\section*{Two bond lengths in Ga$_{1-x}$In$_x$As}

\noindent\textbf{Lecturer.} We place Ga$_{1-x}$In$_x$As on a zinc-blende lattice, so each As atom has four cation neighbours at the corners of a tetrahedron, and each cation has four As neighbours. The derivation rests on five premises.
\begin{enumerate}
\item The energy is the bond-stretching part of the valence force field, summed over nearest-neighbour bonds of length $r$:
\begin{equation}
V=\sum_{\text{bonds}}\frac{3\alpha}{8d^2}\,(r^2-d^2)^2 .
\label{vff}
\end{equation}
The natural length $d$ and the constant $\alpha>0$ are $d_{\rm Ga},\alpha_{\rm Ga}$ for a Ga--As bond and $d_{\rm In},\alpha_{\rm In}$ for an In--As bond. There is no bond-bending term.
\item All cations sit on a virtual lattice, which is a uniform zinc-blende lattice with nearest-neighbour distance $d_v$. The As atoms are free to move.
\item Each cation site holds In with probability $x$ and Ga with probability $1-x$, independently of the other sites.
\item The mismatch $\Delta=d_{\rm In}-d_{\rm Ga}$ is positive and small compared with the bond lengths. We keep lengths to first order in $\Delta$ and energies to second order.
\item There is no external pressure, so $d_v$ takes the value that minimises the average energy.
\end{enumerate}

\noindent\textbf{Student.} You promised springs, but \eqref{vff} is quartic in $r$.

\noindent\textbf{Lecturer.} Factor it: $r^2-d^2=(r-d)(r+d)$. To first order in $r-d$ this is $2d(r-d)$, so the energy of one bond to second order is
\begin{equation}
\frac{3\alpha}{8d^2}\,4d^2(r-d)^2=\tfrac12 k\,(r-d)^2,\qquad k=3\alpha .
\label{spring}
\end{equation}
Each bond is a spring of constant $3\alpha$, and a ratio of spring constants equals the ratio of the $\alpha$'s.

\subsection*{One In atom in a Ga--As host}

\noindent\textbf{Student.} Then start with a single In atom. What is $d_v$ in that case?

\noindent\textbf{Lecturer.} Without In, every bond has zero energy when $d_v=d_{\rm Ga}$. One impurity in an infinite crystal does not change the average energy per atom, so $d_v=d_{\rm Ga}$ still holds.

Look at one of the four As atoms next to the In atom. Let $\mathbf e_1,\dots,\mathbf e_4$ be unit vectors from its undisplaced site to its four cations. They point to the corners of a regular tetrahedron, so they add up to zero and all pairs enclose the same angle. Multiplying the sum by $\mathbf e_1$ gives $1+3\,\mathbf e_1\!\cdot\mathbf e_2=0$. Hence
\begin{equation}
\sum_{i=1}^4\mathbf e_i=0,\qquad \mathbf e_i\cdot\mathbf e_j=-\tfrac13\quad(i\neq j).
\label{tetra}
\end{equation}
If the As atom moves by $\mathbf u$, bond $i$ has the length
\begin{equation}
\ell_i=|d_v\mathbf e_i-\mathbf u|=d_v-\mathbf e_i\cdot\mathbf u
\label{length}
\end{equation}
to first order in $\mathbf u$.

\noindent\textbf{Student.} Why should the As atom move along the In--As line? It could slip sideways.

\noindent\textbf{Lecturer.} Its energy is a quadratic function of $\mathbf u$ with positive curvature in every direction, because the four $\mathbf e_i$ span space. Such a function has one minimum. The energy does not change under a threefold rotation about the In--As line, so the rotation must map the minimum onto itself, and the minimum lies on that line.

Let In be cation 1 and let the As atom move outward from it by $s$, so $\mathbf u=-s\,\mathbf e_1$. By \eqref{length} and \eqref{tetra} the In--As bond becomes $d_{\rm Ga}+s$, and each of the three Ga--As bonds becomes $d_{\rm Ga}-s/3$. The energy of the four bonds is
\begin{equation}
E(s)=\tfrac12k_{\rm In}(s-\Delta)^2+3\cdot\tfrac12k_{\rm Ga}\left(\frac s3\right)^2 .
\label{impE}
\end{equation}

\noindent\textbf{Student.} Three host springs push back against one. I expected the host to count three times, and you are about to tell me it counts one third.

\noindent\textbf{Lecturer.} Count both effects. There are three springs, and each is compressed by $s/3$, which enters squared. The product is $3\times\frac19=\frac13$. Setting the derivative to zero gives
\begin{equation}
k_{\rm In}(s-\Delta)+\tfrac13k_{\rm Ga}\,s=0 ,
\end{equation}
and therefore
\begin{equation}
s=\varepsilon\,\Delta,\qquad
\varepsilon=\frac{1}{1+\dfrac{k_{\rm Ga}}{3k_{\rm In}}}
=\frac{1}{1+\dfrac{\alpha_{\rm Ga}}{3\alpha_{\rm In}}} .
\label{eps}
\end{equation}
The relaxation parameter $\varepsilon$ is the fraction of the mismatch that the impurity bond recovers. Equal springs give $\varepsilon=1/(1+\frac13)=\frac34$.

\noindent\textbf{Student.} You held the In atom fixed as well. Does it want to move?

\noindent\textbf{Lecturer.} No. The four In--As bonds have equal tensions, and their directions add up to zero, so the net force on the In atom vanishes.

\subsection*{Any composition}

\noindent\textbf{Student.} So at $x\to0$ the In--As bond is $d_{\rm Ga}+\varepsilon\Delta$, and at $x=1$ it is $d_{\rm In}$. You will now draw a straight line between the two. I object, because two end points do not fix a curve.

\noindent\textbf{Lecturer.} The objection stands, so we solve the alloy itself. Each bond contains one As atom, and the cations are fixed. The energy is therefore a sum of separate terms, one for each As atom with its four bonds, and each As atom relaxes independently of the others.

Take an As atom whose cations have natural lengths $d_1,\dots,d_4$ and spring constants $k_1,\dots,k_4$. Its energy is
\begin{equation}
E=\tfrac12\sum_{i=1}^4k_i(\ell_i-d_i)^2,\qquad \ell_i=d_v-\mathbf e_i\cdot\mathbf u .
\label{genE}
\end{equation}
Write $t_i=k_i(\ell_i-d_i)$ for the tension of bond $i$. At the minimum the gradient with respect to $\mathbf u$ vanishes:
\begin{equation}
\sum_{i=1}^4t_i\,\mathbf e_i=0 .
\label{force}
\end{equation}
Multiply by $\mathbf e_j$ and use \eqref{tetra}:
\begin{equation}
t_j-\tfrac13\sum_{i\neq j}t_i=0
\quad\Longrightarrow\quad
t_j=\tfrac14\sum_{i=1}^4t_i .
\end{equation}
The right-hand side does not depend on $j$, so all four bonds carry one common tension $t$.

\noindent\textbf{Student.} Even when one spring is stiff and another is soft?

\noindent\textbf{Lecturer.} Yes, since the argument used the directions of the bonds and no property of the springs. The stiff spring changes its length less, because $\ell_i=d_i+t/k_i$. To find $t$, add the four lengths. The term with $\mathbf u$ drops out because the $\mathbf e_i$ add up to zero:
\begin{equation}
\sum_{i=1}^4\ell_i=4d_v .
\label{sum}
\end{equation}
Inserting $\ell_i=d_i+t/k_i$ gives
\begin{equation}
t=\frac{4d_v-\sum_jd_j}{\sum_j1/k_j},\qquad
\ell_i=d_i+\frac{t}{k_i} .
\label{general}
\end{equation}

\noindent\textbf{Student.} Then it had better reproduce the impurity.

\noindent\textbf{Lecturer.} Set $d_v=d_{\rm Ga}$, with one In and three Ga neighbours. The numerator of $t$ is $d_{\rm Ga}-d_{\rm In}=-\Delta$, and
\begin{equation}
\ell_{\rm In}=d_{\rm In}-\frac{\Delta}{1+3k_{\rm In}/k_{\rm Ga}}
=d_{\rm In}-(1-\varepsilon)\Delta=d_{\rm Ga}+\varepsilon\Delta ,
\end{equation}
with the $\varepsilon$ of \eqref{eps}.

\subsection*{Equal springs and Vegard's law}

\noindent\textbf{Lecturer.} We add a sixth premise: $k_{\rm Ga}=k_{\rm In}=k$. With $m=\frac14\sum_jd_j$ for the mean natural length in the tetrahedron, \eqref{general} becomes
\begin{equation}
\ell_i=d_i+d_v-m .
\label{equal}
\end{equation}
All four bonds are strained by the same amount $d_v-m$, so the relaxed energy of the tetrahedron is
\begin{equation}
E_{\min}=4\cdot\tfrac12k(d_v-m)^2=2k(d_v-m)^2 .
\end{equation}

\noindent\textbf{Student.} And now you put in Vegard's law for $d_v$ by hand.

\noindent\textbf{Lecturer.} Premise 5 supplies it. Averaging over the random occupation, and setting the derivative with respect to $d_v$ to zero, we get
\begin{equation}
4k\left(d_v-\langle m\rangle\right)=0 .
\end{equation}
Each of the four natural lengths has the average $x\,d_{\rm In}+(1-x)\,d_{\rm Ga}$, and so has $m$. Therefore
\begin{equation}
d_v=\bar d\equiv x\,d_{\rm In}+(1-x)\,d_{\rm Ga} .
\label{vegard}
\end{equation}
By \eqref{sum} the mean of the four bonds round each As atom is $d_v$. The mean bond length of the alloy thus follows Vegard's law, and so does the cubic lattice constant $4d_v/\sqrt3$.

\noindent\textbf{Student.} If the mean bond slides smoothly from one end to the other, why does each kind of bond not slide with it?

\noindent\textbf{Lecturer.} Pick an In--As bond at random. One of the four cations round its As atom is then known to be In, while the other three are still random. The average of $m$ under this condition is $\frac14d_{\rm In}+\frac34\bar d$. With \eqref{equal} and \eqref{vegard},
\begin{equation}
\langle\ell_{\rm In}\rangle=d_{\rm In}+\bar d-\tfrac14d_{\rm In}-\tfrac34\bar d
=d_{\rm In}+\tfrac14(\bar d-d_{\rm In}) .
\end{equation}
Since $\bar d-d_{\rm In}=(1-x)(d_{\rm Ga}-d_{\rm In})$, and since $\frac14=1-\varepsilon$ for equal springs,
\begin{equation}
\langle\ell_{\rm In}\rangle=d_{\rm In}+(1-\varepsilon)(1-x)(d_{\rm Ga}-d_{\rm In}),
\qquad\varepsilon=\tfrac34 .
\label{In}
\end{equation}
Exchanging the two cations, and $x$ with $1-x$, gives
\begin{equation}
\langle\ell_{\rm Ga}\rangle=d_{\rm Ga}+(1-\varepsilon)\,x\,(d_{\rm In}-d_{\rm Ga}) .
\label{Ga}
\end{equation}
Your straight line is now derived. Both averages rise with $x$ at one quarter of the slope of $\bar d$, and their separation is $\Delta-\frac14\Delta=\frac34\Delta$ at every composition.

\noindent\textbf{Student.} Two slow lines cannot average to a fast one.

\noindent\textbf{Lecturer.} They can, because their weights change. The mean over all bonds is
\begin{equation}
x\langle\ell_{\rm In}\rangle+(1-x)\langle\ell_{\rm Ga}\rangle
=\bar d+\tfrac14x(1-x)(-\Delta+\Delta)=\bar d .
\end{equation}
One quarter of the slope comes from the stretching of each kind of bond. The other three quarters come from replacing short bonds by long ones.

Composition $x$ runs from 0 to 1 in the plot of $\langle\ell_{\rm In}\rangle$, $\langle\ell_{\rm Ga}\rangle$ and $\bar d$, drawn for equal springs and assumed natural lengths of 2.45~\AA{} for Ga--As and 2.60~\AA{} for In--As. The lines for the two kinds of bond stay parallel, while the steeper line of the overall mean starts on the Ga--As line at $x=0$ and ends on the In--As line at $x=1$.

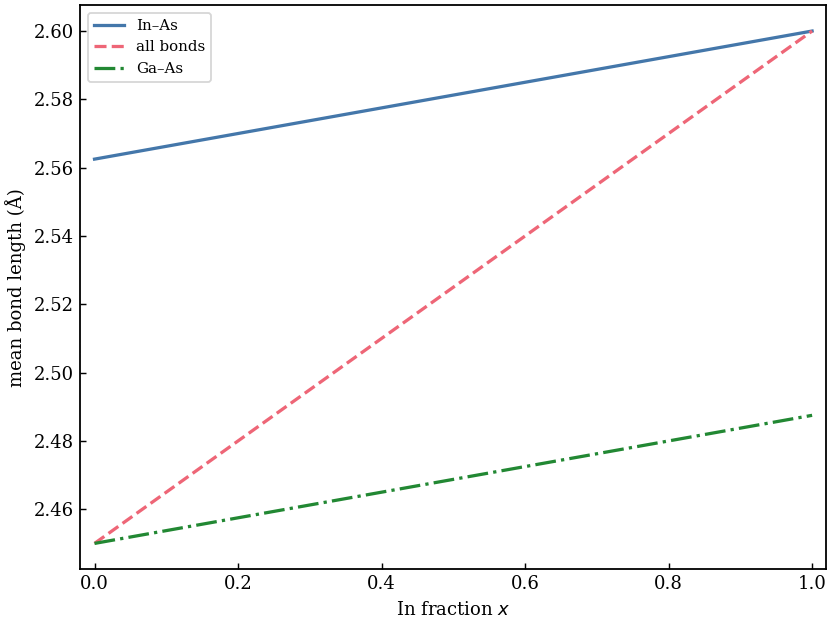

\subsection*{Unequal springs}

\noindent\textbf{Student.} For unequal springs I would keep \eqref{In} and \eqref{Ga}, and give each line its own $\varepsilon$ from \eqref{eps}.

\noindent\textbf{Lecturer.} Try it on a virtual lattice with $d_v=\bar d$. Call the two parameters $\varepsilon_{\rm In}$ and $\varepsilon_{\rm Ga}$, where the second has the two spring constants exchanged. Your lines average to
\begin{equation}
\bar d+x(1-x)(\varepsilon_{\rm In}-\varepsilon_{\rm Ga})\,\Delta ,
\label{clash}
\end{equation}
whereas \eqref{sum} demands $\bar d$ for any springs. For $0<x<1$ the two agree if $\varepsilon_{\rm In}=\varepsilon_{\rm Ga}$. That requires $k_{\rm Ga}/k_{\rm In}=k_{\rm In}/k_{\rm Ga}$, which means equal springs. For unequal springs \eqref{eps} still gives the dilute limit, but at finite $x$ one has to average \eqref{general} over the tetrahedra.

\subsection*{Is the distribution bimodal?}

\noindent\textbf{Student.} Two averages do not make two peaks. The individual bonds might fill the gap.

\noindent\textbf{Lecturer.} Then we need the whole distribution, again for equal springs. An As atom with $n$ In neighbours has $m=d_{\rm Ga}+n\Delta/4$. By \eqref{equal} its bonds are
\begin{equation}
\ell_{\rm In}=\bar d+\left(1-\frac n4\right)\Delta,\qquad
\ell_{\rm Ga}=\bar d-\frac n4\,\Delta .
\label{levels}
\end{equation}
Such tetrahedra occur with the binomial probability
\begin{equation}
P_n=\binom4n x^n(1-x)^{4-n} .
\end{equation}
Of all bonds in the alloy, the fraction $\frac n4P_n$ are In--As bonds in these tetrahedra, and the fraction $(1-\frac n4)P_n$ are Ga--As bonds in them. Tetrahedra with one kind of cation, $n=0$ or $n=4$, put all their bonds at $\bar d$. Mixed tetrahedra put Ga--As bonds below $\bar d$ and In--As bonds above it. Whether two peaks appear depends on these weights, so we evaluate them.

\subsection*{Numerical illustration}

\noindent\textbf{Lecturer.} Take a model alloy of this kind with $x=$ 0.4, equal springs, and assumed natural lengths of 2.45~\AA{} for Ga--As and 2.60~\AA{} for In--As. The mismatch is $\Delta=$ 0.1500~\AA, and \eqref{vegard} gives the mean bond length $\bar d=$ 2.5100~\AA. From \eqref{In} and \eqref{Ga},
\begin{equation}
\langle\ell_{\rm In}\rangle=2.5775~\text{\AA},\qquad
\langle\ell_{\rm Ga}\rangle=2.4650~\text{\AA} .
\end{equation}
They differ by 0.1125~\AA, which is $\frac34\Delta$. The full distribution follows from \eqref{levels}:

\begin{center}
\begin{tabular}{lll}
Bonds & Length (\AA) & Fraction of all bonds\\
\hline
Ga--As, $n=3$ & 2.3975 & 0.0384\\
Ga--As, $n=2$ & 2.4350 & 0.1728\\
Ga--As, $n=1$ & 2.4725 & 0.2592\\
Ga--As, $n=0$; In--As, $n=4$ & 2.5100 & 0.1552\\
In--As, $n=3$ & 2.5475 & 0.1152\\
In--As, $n=2$ & 2.5850 & 0.1728\\
In--As, $n=1$ & 2.6225 & 0.0864
\end{tabular}
\end{center}

\noindent\textbf{Student.} The last row is longer than the natural In--As length. How can a long bond in a smaller lattice be stretched?

\noindent\textbf{Lecturer.} By \eqref{equal} the strain is $d_v-m$. With three Ga neighbours and one In, the tetrahedron has a smaller $m$ than the alloy average, so all four of its bonds are stretched, the In--As bond included.

\noindent\textbf{Student.} And going down the last column, the fractions rise, fall, rise again and fall again.

\noindent\textbf{Lecturer.} The first maximum belongs to Ga--As bonds with $n=1$, and the second to In--As bonds with $n=2$. The bond lengths of this model alloy are bimodal, while their mean lies on Vegard's line.